\textbf{Student:} A film grows from silane, SiH$_4$, and digermane, Ge$_2$H$_6$, at 450~$^\circ$C. Suppose hydrogen blocks most of its surface. How can I find the germanium fraction $x$ of the deposited atoms without knowing how fast the hydrogen leaves?

\textbf{Lecturer:} Let us solve a single adsorption site, hydrogen included. Label silane by $s$ and digermane by $g$, so that a molecule carries $n_s$ = 1 silicon atom or $n_g$ = 2 germanium atoms. Both gases are ideal and Maxwellian at one temperature $T$, with constant partial pressures $p_i$ at the surface. The molecular mass is $m_i=M_i/N_A$, where $M_i$ is the molar mass. Integrating over the velocity component $u$ toward the surface gives the impinging flux
\begin{equation}
J_i=\frac{p_i}{k_BT}\int_0^\infty u\,\sqrt{\frac{m_i}{2\pi k_BT}}\;e^{-m_iu^2/2k_BT}\,du
=\frac{p_i}{\sqrt{2\pi m_ik_BT}}.
\label{eq:flux}
\end{equation}
The site has area $A$. A molecule striking it reacts with probability $s_i$ if the site is free, and is reflected if it is blocked. A free site therefore captures species $i$ at the rate
\begin{equation}
a_i=s_iJ_iA.
\label{eq:capture}
\end{equation}

\textbf{Student:} With two states, free and blocked, you would build in that hydrogen leaves equally fast after either gas. I want two different rates.

\textbf{Lecturer:} Then take three states: free, blocked after silane, and blocked after digermane, with probabilities $P_0$, $P_s$ and $P_g$ that sum to one. Adsorption is irreversible, meaning that all $n_i$ atoms stay in the film. The hydrogen leaves at the rate $k_i$, and the site is then free again on top of the new material. The master equation is
\begin{equation}
\begin{aligned}
\dot P_0&=-(a_s+a_g)P_0+k_sP_s+k_gP_g,\\
\dot P_s&=a_sP_0-k_sP_s,\\
\dot P_g&=a_gP_0-k_gP_g.
\end{aligned}
\label{eq:master}
\end{equation}
In the steady state the last two lines fix $P_i/P_0$, and normalisation gives
\begin{equation}
P_0=\frac{1}{1+a_s/k_s+a_g/k_g},\qquad P_i=\frac{a_i}{k_i}\,P_0.
\label{eq:steady}
\end{equation}

\textbf{Student:} Both release rates appear there. If I raise $k_g$, then $P_g$ falls, so the film should get poorer in germanium.

\textbf{Lecturer:} $P_g$ measures time spent in a state, whereas the film counts passages through it. The mean number of atoms deposited per unit time is
\begin{equation}
R_i=n_ia_iP_0=n_ik_iP_i,
\label{eq:rate}
\end{equation}
where the second form holds in the steady state. Raising $k_g$ raises $P_0$, which multiplies both deposition rates by the same factor. With $x=R_g/(R_s+R_g)$, equations \eqref{eq:flux}, \eqref{eq:capture} and \eqref{eq:rate} give
\begin{equation}
\frac{x}{1-x}=\frac{n_ga_gP_0}{n_sa_sP_0}
=\frac{n_gs_g}{n_ss_s}\sqrt{\frac{M_s}{M_g}}\;\frac{p_g}{p_s}\equiv r.
\label{eq:law}
\end{equation}
Thus $x=r/(1+r)$. The free-site probability has cancelled, together with the area and the factor $\sqrt{T}$ of the fluxes. At a fixed pressure ratio, temperature acts on $x$ through $s_g/s_s$.

\textbf{Student:} Then the hydrogen has to show up somewhere else. Where is it in the numbers?

\textbf{Lecturer:} In the growth velocity. For a film of atomic density $\rho$ it is
\begin{equation}
v=\frac{R_s+R_g}{\rho A}=\frac{(n_sa_s+n_ga_g)P_0}{\rho A}.
\label{eq:velocity}
\end{equation}
Take $T$ = 723.15~K, $p_s$ = 1~Pa and $p_g$ = 0.02~Pa, with molecular masses of 32.12~amu for silane and 151.31~amu for digermane. As assumed parameters take $s_s$ = 0.001, $s_g$ = 0.02, $A$ = 0.3~nm$^2$ and $\rho$ = 50~nm$^{-3}$, and let each release rate have one of the assumed values 0.5~s$^{-1}$ and 5~s$^{-1}$. The numbers that follow belong to this model.

The capture rates are $a_s$ = 5.19~s$^{-1}$ and $a_g$ = 0.956~s$^{-1}$. Equations \eqref{eq:steady} and \eqref{eq:velocity} then give this table, whose last column is computed from the release flows $n_ik_iP_i$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$k_s$ (s$^{-1}$) & $k_g$ (s$^{-1}$) & $P_0$ & $P_g$ & $v$ (nm/min) & $x$\\
\hline
0.5 & 0.5 & 0.0753 & 0.144 & 2.14 & 0.269\\
0.5 & 5 & 0.0865 & 0.0165 & 2.46 & 0.269\\
5 & 5 & 0.449 & 0.0858 & 12.7 & 0.269\\
\hline
\end{tabular}
\end{center}

From the first row to the second, $P_g$ falls by a factor of 8.70. From the first to the third, growth speeds up by a factor of 5.96. The composition is the same in all three.

Now use \eqref{eq:law} directly. The atom count contributes a factor 2, the sticking ratio 20, the mass factor 0.461 and the pressure ratio 0.020. Their product is $r$ = 0.369, so $x$ = 0.269, as in the table.

\textbf{Student:} But one site receives whole molecules. After one capture its deposit is pure silicon or pure germanium. Is the average of that fraction really $x$?

\textbf{Lecturer:} No, because that average gives equal weight to deposits of one atom and of two. A free site survives for a time $t$ with probability $e^{-(a_s+a_g)t}$, so the next capture is digermane with probability
\begin{equation}
q=\int_0^\infty a_g\,e^{-(a_s+a_g)t}\,dt=\frac{a_g}{a_s+a_g}.
\label{eq:race}
\end{equation}
Each cycle starts from the same free state, so the number $j$ of digermane captures among $N$ is binomial. The mean germanium fraction of such a deposit is
\begin{equation}
\bar x_N=\sum_{j=0}^{N}\binom{N}{j}q^j(1-q)^{N-j}\,\frac{n_gj}{n_gj+n_s(N-j)}.
\label{eq:finite}
\end{equation}
This gives $\bar x_1=q$ = 0.156, then 0.253 for $N$ = 10 and 0.268 for $N$ = 100. By the law of large numbers $j/N$ tends to $q$, and therefore
\begin{equation}
\lim_{N\to\infty}\bar x_N=\frac{n_gq}{n_gq+n_s(1-q)}=\frac{r}{1+r}.
\label{eq:limit}
\end{equation}
The release rates set how long the site stays blocked, but they are absent from $q$, which decides the winner of each capture.

\textbf{Student:} Your site has no neighbours. Let the release rate depend on the surrounding atoms, or let a molecule need two adjacent free sites, and \eqref{eq:steady} is lost.

\textbf{Lecturer:} The composition law does not need \eqref{eq:steady}. For a general surface, let $f_i(t)$ be the probability that a molecule of species $i$ lands where the free sites it needs are available, and let $s_i$ be its constant reaction probability there. The deposition rate per unit area is $n_is_iJ_if_i$, so
\begin{equation}
\frac{x}{1-x}=r\,\frac{f_g(t)}{f_s(t)}.
\label{eq:general}
\end{equation}
If both gases need the same free sites, then $f_g=f_s$, and \eqref{eq:law} holds at each instant of growth, however that common factor depends on coverage and time. The single site is the case $f_s=f_g=P_0$.

\textbf{Student:} Then I attack that premise. Let silane need one free site and digermane two.

\textbf{Lecturer:} Take a pair of sites, each of area $A$. Silane blocks each free site at the rate $a_s$. Digermane reacts at the rate $2a_g$ when both are free, and blocks both. Each blocked site is released independently at a common rate $k$. Let $Q_0$, $Q_1$ and $Q_2$ be the probabilities of zero, one and two blocked sites. The empty pair is left at the rate $2a_s+2a_g$ and is reached from the singly blocked pair at the rate $k$, so in the steady state
\begin{equation}
2(a_s+a_g)Q_0=kQ_1.
\label{eq:pair}
\end{equation}
The free-site factors are now $f_g=Q_0$ and $f_s=Q_0+Q_1/2$. Equation \eqref{eq:general} becomes
\begin{equation}
\frac{x}{1-x}=\frac{r}{1+(a_s+a_g)/k}.
\label{eq:unequal}
\end{equation}
With the same capture rates, $x$ = 0.0270 for $k$ = 0.5~s$^{-1}$ and $x$ = 0.142 for $k$ = 5~s$^{-1}$. Both lie below 0.269, which is recovered as $k\to\infty$.

The germanium fraction of the single site stays flat at 0.269 when plotted against a common release rate $k$ at these capture rates, although its free-site probability $P_0$ climbs from nearly zero to nearly one. The fraction for the pair instead rises toward that line from below, and its ratio $x/(1-x)$ reaches $r/2$ at the marked rate $k=a_s+a_g$ = 6.14~s$^{-1}$.

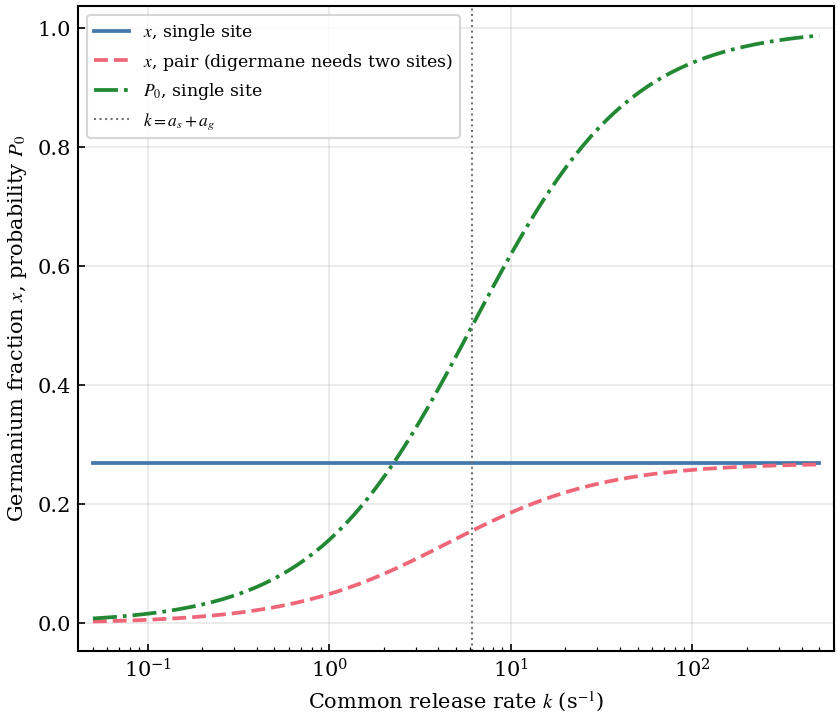

\textbf{Student:} So hydrogen now changes the composition, because a half-blocked pair accepts silane and rejects digermane. If silane needed the empty pair too, both factors would be $Q_0$ and would cancel again.

\textbf{Lecturer:} Yes. Equation \eqref{eq:law} holds for ideal gases at a common temperature, with the partial pressures taken at the surface, that adsorb irreversibly on the same free sites, each gas with one constant reaction probability on all of them, and leave all their silicon and germanium in the film. Under those premises the free-site factor scales the growth velocity, and the impinging fluxes, weighted by $n_is_i$, fix the composition.